\section*{Forbidden elastic backscattering and the resistances of helical edges}

\subsection*{1. Premises and conventions}

The electron charge is $-e$ with $e>0$. Write $G_0=e^2/h$ and $R_K=h/e^2$; neither contains a spin factor. The Pauli matrices $\sigma_x,\sigma_y,\sigma_z$ act on spin, $K$ is complex conjugation, and $\hat k=-i\,\partial_x$, with $x$ running along an edge.

\begin{itemize}
\item[(P1)] Electrons are independent and move under a static Hamiltonian $H$. Their motion between contacts is therefore elastic and phase coherent.
\item[(P2)] $H$, disorder included, commutes with the time reversal $\Theta=-i\sigma_yK$. This operator is antiunitary and reverses momentum, spin and current. The matrix $-i\sigma_y$ is real and squares to $-1$, so $\Theta^2=-1$.
\item[(P3)] The sample is a two-dimensional insulator with one closed boundary, and all electrochemical potentials lie in its bulk gap. At each energy in the gap a clean edge has $N$ modes moving forward, each with nonzero velocity. For a topological (quantum spin Hall) insulator $N$ is odd; a helical edge has $N=1$. No electron tunnels through the bulk from one stretch of edge to another.
\item[(P4)] Each contact is an ideal reservoir that interrupts the edge. It absorbs every electron that reaches it and fills the modes leaving it with its own equilibrium distribution.
\item[(P5)] The temperature is zero.
\end{itemize}

A segment is the stretch of edge between two neighbouring contacts. The current $I_p$ is positive when it flows from contact $p$ into the sample. When a current $I$ enters at $p$ and leaves at $q$, and the other contacts draw none, define
\begin{equation}
R_{pq,rs}=\frac{V_r-V_s}{I}.
\label{eq:Rdef}
\end{equation}

\subsection*{2. Kramers pairs}

Antiunitarity means $\langle a|b\rangle=\langle\Theta b|\Theta a\rangle$. Let $W$ be Hermitian and commute with $\Theta$. Put $a=\Theta\psi$ and $b=W\psi$:
\begin{equation}
\langle\Theta\psi|W\psi\rangle
=\langle\Theta W\psi|\Theta^2\psi\rangle
=-\langle W\Theta\psi|\psi\rangle
=-\langle\Theta\psi|W\psi\rangle .
\end{equation}
A number equal to its own negative vanishes, so
\begin{equation}
\langle\Theta\psi|W|\psi\rangle=0 .
\label{eq:kramers}
\end{equation}
With $W=1$ this says that $\psi$ and $\Theta\psi$ are orthogonal. By (P2) they have the same energy if $\psi$ is an eigenstate: they form a Kramers pair. Since $\Theta$ reverses the current, the partner of a forward mode is a backward mode. The edge of (P3) thus carries $N$ Kramers pairs, with $N$ modes in each direction.

With $W$ a time-reversal-invariant impurity potential, Eq.~\eqref{eq:kramers} says that a mode is not scattered into its partner in first order. The scattering matrix extends this to all orders.

\subsection*{3. The scattering matrix is antisymmetric}

Take a disordered piece of edge between two clean pieces, at a fixed energy $E$ in the gap. There are $2N$ incoming modes $\phi_j$. Let $j=1,\dots,N$ arrive from the left and $j=N+1,\dots,2N$ from the right.

In a stationary state the current does not depend on $x$. A cross term between modes of different wave number would oscillate with $x$, so it vanishes. Modes of equal wave number are chosen to diagonalise the current. Normalise each $\phi_j$ to unit flux.

Fix the outgoing basis by the convention that outgoing mode $j$ is $\Theta\phi_j$. It lies on the same side as $\phi_j$ and carries unit flux the opposite way. Far from the disorder, where evanescent waves have decayed, a solution of $H\psi=E\psi$ has the form
\begin{equation}
\psi=\sum_{j=1}^{2N}\bigl(a_j\,\phi_j+b_j\,\Theta\phi_j\bigr),
\qquad b=Sa .
\label{eq:psi}
\end{equation}
This defines $S$. Conservation of flux gives $b^\dagger b=a^\dagger a$ for every $a$, hence $S^\dagger S=1$.

Apply $\Theta$ to Eq.~\eqref{eq:psi}. It conjugates the amplitudes, and $\Theta^2\phi_j=-\phi_j$:
\begin{equation}
\Theta\psi=\sum_{j=1}^{2N}\bigl(-b_j^*\,\phi_j+a_j^*\,\Theta\phi_j\bigr).
\end{equation}
By (P2) this solves the same equation at the same energy. Its incoming amplitudes are $-b^*$ and its outgoing amplitudes are $a^*$, so the same $S$ connects them:
\begin{equation}
a^*=S(-b^*)=-SS^*a^* .
\end{equation}
The vector $a$ is arbitrary, so $SS^*=-1$. Multiplication from the left by $S^\dagger$ gives $S^*=-S^\dagger$, and complex conjugation gives
\begin{equation}
S^{T}=-S .
\label{eq:antisym}
\end{equation}
The minus sign is that of $\Theta^2$. Split $S$ into $N\times N$ blocks, with $r,t$ the reflection and transmission for incidence from the left and $r',t'$ those for incidence from the right:
\begin{equation}
S=\begin{pmatrix} r & t'\\ t & r'\end{pmatrix},
\qquad r^T=-r,\qquad r'^{\,T}=-r',\qquad t'=-t^T .
\label{eq:blocks}
\end{equation}
The diagonal of $r$ is zero. No mode is reflected into its own Kramers partner, whatever the strength of the disorder.

\subsection*{4. Odd $N$ leaves one channel open}

Unitarity gives
\begin{equation}
r^\dagger r+t^\dagger t=1,\qquad rr^\dagger+t't'^{\dagger}=1 .
\label{eq:unit}
\end{equation}
The transmission eigenvalues $T_1,\dots,T_N$ are the eigenvalues of $t^\dagger t$. Both $t^\dagger t$ and $r^\dagger r$ are positive semidefinite, so $0\le T_j\le1$. The traces of the two relations show that the total transmission is the same in both directions:
\begin{equation}
\mathcal T=\sum_jT_j=\mathrm{tr}\,t^\dagger t=N-\mathrm{tr}\,r^\dagger r=\mathrm{tr}\,t't'^{\dagger}.
\label{eq:total}
\end{equation}
This step does not use time reversal.

Now take the determinant of $r^T=-r$:
\begin{equation}
\det r=\det r^T=(-1)^N\det r .
\end{equation}
For odd $N$ it follows that $\det r=0$. There is then a vector $u\neq0$ with $ru=0$, and Eq.~\eqref{eq:unit} gives $t^\dagger t\,u=u$. One transmission eigenvalue equals $1$, and
\begin{equation}
1\le\mathcal T\le N\qquad(N\ \text{odd}).
\label{eq:bound}
\end{equation}
The vector $u$ depends on the disorder; its existence does not. For a helical edge $r$ is an antisymmetric $1\times1$ matrix, so
\begin{equation}
r=0,\qquad \mathcal T=1\qquad(N=1)
\label{eq:one}
\end{equation}
at every energy in the gap and for every length of the disordered piece.

\paragraph{The other eigenvalues.} Let $r^\dagger r\,u=\rho u$ with $\rho=1-T>0$, and define the antilinear map $Cu=(ru)^*/\sqrt\rho$. Antisymmetry means $r^\dagger=-r^*$, so
\begin{equation}
r^\dagger r\,(ru)^*=-r^*r\,r^*u^*=r^*(r^\dagger r\,u)^*=\rho\,(ru)^*,
\qquad
C^2u=\frac{r^*r\,u}{\rho}=-u .
\end{equation}
Thus $C$ maps the eigenspace of $\rho$ into itself and squares to $-1$. If this space has dimension $d$, write $C=AK$ with a $d\times d$ matrix $A$. Then $AA^*=-1$, so $|\det A|^2=(-1)^d$ and $d$ is even. Eigenvalues $T<1$ therefore come in equal pairs, and the number of eigenvalues $T=1$ has the parity of $N$.

\paragraph{Even $N$.} For $N=2$ and any real $\eta$, the matrix
\begin{equation}
S=\begin{pmatrix} i\sigma_y\cos\eta & -\sin\eta\\ \sin\eta & -i\sigma_y\cos\eta\end{pmatrix}
\end{equation}
is unitary and antisymmetric; here each block acts on the mode index. It has $T_1=T_2=\sin^2\eta$, which vanishes at $\eta=0$. Time reversal allows two Kramers pairs to be reflected completely.

\subsection*{5. A helical edge solved directly}

Take the clean edge to be
\begin{equation}
H_0=\hbar v\,\hat k\,\sigma_z,\qquad E=\pm\hbar vk,\qquad v>0 .
\label{eq:H0}
\end{equation}
With $\sigma_z\chi_\pm=\pm\chi_\pm$, the forward mode is $e^{ikx}\chi_+$ and its partner is $e^{-ikx}\chi_-$.

\paragraph{Disorder that respects time reversal.} Add a real potential $U(x)$ and a smooth real spin-orbit coupling $\alpha(x)$, both zero outside a finite interval:
\begin{equation}
H=\frac{\hbar}{2}\bigl\{v\sigma_z+\alpha(x)\sigma_y,\ \hat k\bigr\}+U(x).
\end{equation}
The braces denote the anticommutator. Spin and $\hat k$ are both odd under $\Theta$, so (P2) holds, although $\sigma_z$ is not conserved.

Put $v=w\cos\theta$ and $\alpha=w\sin\theta$ with $w=\sqrt{v^2+\alpha^2}$, and let $D=\exp(i\theta\sigma_x/2)$. Then
\begin{equation}
v\sigma_z+\alpha\sigma_y=w\,D\sigma_zD^\dagger,
\qquad
D^\dagger\hat kD=\hat k+\tfrac12(\partial_x\theta)\,\sigma_x .
\end{equation}
The term in $\partial_x\theta$ drops out of the anticommutator because $\{\sigma_z,\sigma_x\}=0$. What remains is diagonal in spin:
\begin{equation}
D^\dagger HD=\frac{\hbar}{2}\{w,\hat k\}\,\sigma_z+U .
\end{equation}
For a wave $w^{-1/2}g(x)\chi_\pm$ the eigenvalue equation becomes $\mp i\hbar w\,\partial_xg=(E-U)g$. Integration gives
\begin{equation}
\psi_\pm(x)=\frac{1}{\sqrt{w(x)}}
\exp\!\left(\pm i\int_0^x\frac{E-U(y)}{\hbar w(y)}\,dy\right)D(x)\chi_\pm .
\label{eq:solution}
\end{equation}
Outside the interval $D=1$ and $w=v$, so $\psi_+$ is a pure forward wave on both sides, with the same modulus. The disorder changes its phase and reflects nothing, in agreement with Eq.~\eqref{eq:one}.

\paragraph{A barrier that breaks time reversal.} Drop (P2) and add to $H_0$ a term $m\sigma_x$ on $0<x<\ell$, with $m$ a constant energy. This term is odd under $\Theta$. At $E=0$ the wave equation in the barrier is $\partial_x\psi=(m/\hbar v)\,\sigma_y\psi$, so
\begin{equation}
\psi(\ell)=(\cosh\kappa+\sigma_y\sinh\kappa)\,\psi(0),
\qquad \kappa=\frac{m\ell}{\hbar v}.
\end{equation}
For incidence from the left, $\psi(0)=(1,r)^T$ and the lower component of $\psi(\ell)$ is zero. Hence $i\sinh\kappa+r\cosh\kappa=0$, that is $r=-i\tanh\kappa$, and
\begin{equation}
\mathcal T=1-|r|^2=\frac{1}{\cosh^2\kappa}.
\label{eq:barrier}
\end{equation}
Without (P2), a single pair can be backscattered.

\subsection*{6. From transmissions to currents}

Contact $p$ at voltage $V_p$ has the electrochemical potential $\mu_p=E_F-eV_p$, where $E_F$ is the equilibrium Fermi energy. By (P5) its occupation $f_p(E)$ is $1$ below $\mu_p$ and $0$ above.

A mode holds $dk/2\pi$ states per unit length in the interval $dk$, and they move with speed $|dE/dk|/\hbar$. The particle flux that contact $p$ feeds into one mode is therefore
\begin{equation}
f_p\,\frac{1}{\hbar}\left|\frac{dE}{dk}\right|\frac{dk}{2\pi}=f_p\,\frac{dE}{h}.
\end{equation}
The velocity has cancelled.

Let contact $p$ feed $N_p$ modes. Let $\mathcal T_{pq}$ be the probability of going from $q$ to $p$, and $\mathcal R_p$ that of returning to $p$, each summed over initial and final modes. By (P4) the current is the charge $-e$ times the emitted flux minus the absorbed flux:
\begin{equation}
I_p=-\frac eh\int dE\,\Bigl[(N_p-\mathcal R_p)f_p-\sum_{q\ne p}\mathcal T_{pq}f_q\Bigr].
\end{equation}
Each row of the unitary scattering matrix of the whole sample has unit norm. Summing over the rows of contact $p$ gives $N_p-\mathcal R_p=\sum_{q\ne p}\mathcal T_{pq}$, and the bracket becomes $\sum_{q\ne p}\mathcal T_{pq}(f_p-f_q)$. Since $\int(f_p-f_q)\,dE=\mu_p-\mu_q=-e(V_p-V_q)$, the result is the Landauer--B\"uttiker formula
\begin{equation}
I_p=G_0\sum_{q\ne p}\mathcal T_{pq}\,(V_p-V_q).
\label{eq:LB}
\end{equation}
If the transmissions depend on energy, it holds to first order in the voltages, with $\mathcal T_{pq}$ taken at $E_F$. If they are constant, as in Eq.~\eqref{eq:one}, it holds for all voltages that keep every $\mu_p$ in the gap.

\subsection*{7. The boundary as a ring of resistors}

Number $M$ contacts in order round the boundary, with indices taken modulo $M$. By (P3) an electron cannot cross the bulk, and by (P4) it cannot pass a contact. Transmission therefore connects neighbours and no other pairs. Let $\mathcal T_p$ be the transmission of the segment between $p$ and $p+1$; by Eq.~\eqref{eq:total} it is the same both ways. Equation~\eqref{eq:LB} becomes
\begin{equation}
I_p=G_0\bigl[\mathcal T_p\,(V_p-V_{p+1})+\mathcal T_{p-1}\,(V_p-V_{p-1})\bigr].
\label{eq:ring}
\end{equation}
This is Kirchhoff's current law for a ring of resistors $R_K/\mathcal T_p$. For odd $N$, Eq.~\eqref{eq:bound} puts each of them between $R_K/N$ and $R_K$. For a helical edge every segment has the resistance $R_K=h/e^2$, and
\begin{equation}
I_p=G_0\,(2V_p-V_{p+1}-V_{p-1}).
\label{eq:helical}
\end{equation}
Multiply by $V_p$ and sum round the ring to get the power supplied:
\begin{equation}
P=\sum_pV_pI_p=G_0\sum_p(V_p-V_{p+1})^2 .
\label{eq:power}
\end{equation}
Motion along the segments is elastic, so this power is released in the contacts. Equation~\eqref{eq:power} also shows that the voltages are all equal when all currents vanish. Given currents therefore fix the voltages up to a common constant.

A voltage probe has $I_p=0$, so
\begin{equation}
V_p=\tfrac12\,(V_{p-1}+V_{p+1}).
\label{eq:probe}
\end{equation}
It absorbs two streams filled to different levels and emits both at their mean. Inserting a probe turns one segment into two and adds $R_K$ to that path, although no segment reflects.

Let $I$ enter at contact $1$ and leave at contact $n+1$, with $1\le n\le M-1$, and put $V=V_1-V_{n+1}$. The ring splits into two arcs, of $n$ and $M-n$ segments. By Eq.~\eqref{eq:probe} the voltage falls in equal steps along each arc, of size $V/n$ on the first and $V/(M-n)$ on the second. Equation~\eqref{eq:helical} at the source gives
\begin{equation}
I=G_0V\left(\frac1n+\frac1{M-n}\right),
\qquad
\frac VI=\frac{n(M-n)}{M}\,R_K .
\label{eq:general}
\end{equation}
The steps on the two arcs are then
\begin{equation}
\delta V_{\text{first}}=\frac{M-n}{M}\,R_KI,
\qquad
\delta V_{\text{second}}=\frac nM\,R_KI .
\label{eq:steps}
\end{equation}
These results rest on (P1)--(P5) and $N=1$. They contain no length, no velocity and no property of the disorder.

\subsection*{8. Two, six and four terminals}

\paragraph{Two terminals.} For $M=2$ and $n=1$, two segments join the same contacts in parallel. Equation~\eqref{eq:general} gives
\begin{equation}
G=\frac IV=\frac{2e^2}{h}.
\end{equation}

\paragraph{Six-terminal bar.} Contacts $1$ and $4$ are the ends. Contacts $2,3$ lie on one side and $6,5$ on the other, with $6$ facing $2$. For current from $1$ to $4$, Eq.~\eqref{eq:helical} reads
\begin{equation}
G_0\begin{pmatrix}
2&-1&0&0&0&-1\\
-1&2&-1&0&0&0\\
0&-1&2&-1&0&0\\
0&0&-1&2&-1&0\\
0&0&0&-1&2&-1\\
-1&0&0&0&-1&2
\end{pmatrix}
\begin{pmatrix}V_1\\V_2\\V_3\\V_4\\V_5\\V_6\end{pmatrix}
=\begin{pmatrix}I\\0\\0\\-I\\0\\0\end{pmatrix}.
\end{equation}
Here $M=6$ and $n=3$, so every step in Eq.~\eqref{eq:steps} is $R_KI/2$. With $V_4=0$,
\begin{equation}
(V_1,\dots,V_6)=R_KI\,\bigl(\tfrac32,\ 1,\ \tfrac12,\ 0,\ \tfrac12,\ 1\bigr),
\end{equation}
and the definition \eqref{eq:Rdef} gives
\begin{equation}
R_{14,14}=\frac{3h}{2e^2},\qquad R_{14,23}=\frac{h}{2e^2},\qquad R_{14,26}=0 .
\label{eq:six}
\end{equation}
The Hall voltage between facing probes vanishes.

For current from $1$ to $2$ in the same bar, $n=1$. A sixth of the current takes the long arc $1,6,5,4,3,2$, so
\begin{equation}
R_{12,12}=\frac{5h}{6e^2},\qquad R_{12,54}=\frac{h}{6e^2}.
\end{equation}
The second resistance is nonlocal: it does not depend on the distance of the probes from the source and drain.

\paragraph{Four-terminal $\pi$-bar.} The sample has the shape of the letter $\pi$. Contacts $1$ and $4$ are the ends of the bar, and contacts $2$ and $3$ terminate two legs on the same side. One segment joins $4$ to $1$ along the other side. Here $M=4$ and $n=3$, so
\begin{equation}
R_{14,14}=\frac{3h}{4e^2},\qquad R_{14,23}=\frac{h}{4e^2}.
\label{eq:pi}
\end{equation}
Now let the segment between the legs have a transmission $\mathcal T<1$. By Eq.~\eqref{eq:ring}, the arc through the legs has the resistance $(2+1/\mathcal T)R_K$ and lies in parallel with $R_K$. It carries the current $I/(3+1/\mathcal T)$. Multiplying this current by the resistance of the whole arc, and by that of its middle segment, gives
\begin{equation}
R_{14,14}=\frac{1+2\mathcal T}{1+3\mathcal T}\,R_K,
\qquad
R_{14,23}=\frac{R_K}{1+3\mathcal T}.
\label{eq:piT}
\end{equation}
At $\mathcal T=1$ these reduce to Eq.~\eqref{eq:pi}.

\subsection*{9. Numerical illustration: a model InAs/GaSb $\pi$-bar}

Model an InAs/GaSb $\pi$-bar by (P1)--(P5) with the helical edge of Eq.~\eqref{eq:H0}. Take an assumed gap $E_g=4$~meV and an assumed edge velocity $v=30$~km/s, with the crossing $E=0$ and $E_F$ both at mid-gap. The numbers below belong to this model.

With $R_K=25.813$~k$\Omega$, Eq.~\eqref{eq:pi} gives
\begin{equation}
R_{14,14}=19.36\ \mathrm{k\Omega},
\qquad
R_{14,23}=6.453\ \mathrm{k\Omega}.
\end{equation}
Drive $I=10$~nA from contact $1$ to the grounded contact $4$. The direct segment carries 7.5~nA and the arc through the legs carries 2.5~nA. The voltages are
\begin{equation}
V_1=194\ \mu\mathrm V,\qquad
V_2=129\ \mu\mathrm V,\qquad
V_3=64.5\ \mu\mathrm V .
\end{equation}
The largest shift of an electrochemical potential is $eV_1=0.194$~meV. This is less than $E_g/2=2.0$~meV, as (P3) requires. The contacts absorb the power $P=IV_1=1.94$~pW.

Place on the segment between the legs a barrier of assumed height 0.1~meV and assumed length $\ell=200$~nm. If it is an electrostatic potential $U$, Eq.~\eqref{eq:solution} shows that it retards the phase of the forward wave by $U\ell/\hbar v=1.01$~rad, and both resistances keep their values.

If it is instead a term $m\sigma_x$ of the same height, time reversal is broken. Then $\kappa=1.01$, and Eq.~\eqref{eq:barrier} gives $\mathcal T=0.412$. To first order in the current, Eq.~\eqref{eq:piT} yields
\begin{equation}
R_{14,14}=21.1\ \mathrm{k\Omega},
\qquad
R_{14,23}=11.5\ \mathrm{k\Omega}.
\end{equation}
The four-terminal resistance is now 1.79 times its protected value $h/4e^2$.

The resistances $R_{14,14}$ and $R_{14,23}$ are plotted against the length $\ell$ of the barrier $m\sigma_x$, for $m=0.1$~meV and $v=30$~km/s. They start from the protected values $3R_K/4$ and $R_K/4$, which an electrostatic barrier would leave unchanged at every length. Once $\ell$ is well beyond $\hbar v/m=197$~nm, the arc through the legs is cut off and both approach $R_K$, the resistance of the direct segment alone.

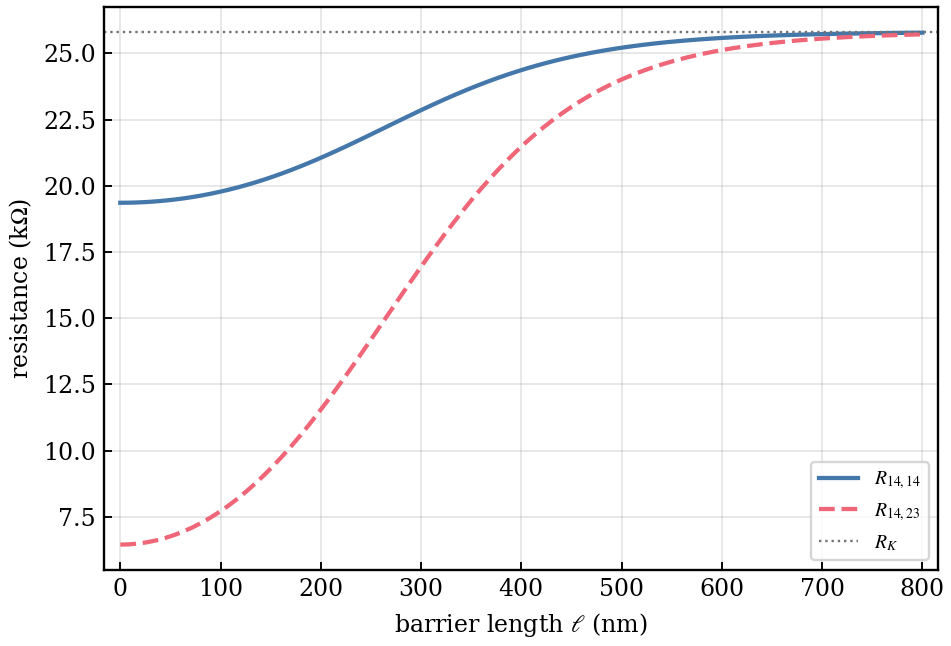

